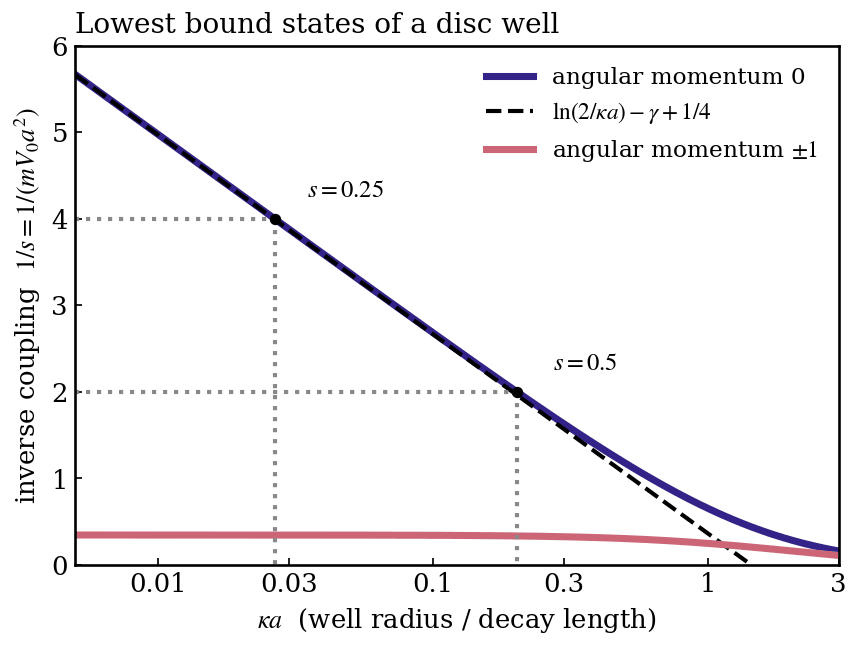

**Exercise.** A particle of mass $m$ moves in a plane containing one disc-shaped well of depth $V_0$ and radius $a$ ($\hbar=1$). Outside the well, its bound state decays over the length $1/\kappa$. The solid curves come from matching the wavefunction at the rim.

Start with the well marked $s=0.5$.

(a) Halve its radius at fixed depth. By what factor does the decay length change?

(b) Return to the original radius. By what factor must the depth grow before a state with angular momentum $\pm1$ can bind?

**Solution.**

(a) Since $s\propto a^2$, halving the radius takes $1/s$ from 2 to 8, beyond the top of the figure. The dots supply the scale: raising $1/s$ by 2 moves $\kappa a$ from about 0.2 to 0.027, a factor of 7.4. The dashed law is logarithmic, so each further rise of 2 costs the same factor. Three such steps divide $\kappa a$ by $7.4^3\approx 400$. Half of the original radius remains, so $1/\kappa$ grows by $400/2\approx 200$. A smaller well holds a far larger state, and the binding energy $\kappa^2/2m$ drops about 40,000-fold.

(b) Towards small $\kappa a$ the salmon curve levels off near 0.35. Binding therefore needs $1/s<0.35$, and the depth must grow by about $2/0.35\approx 6$. The dark blue curve has no such ceiling: its logarithm keeps rising, so zero angular momentum binds at any depth.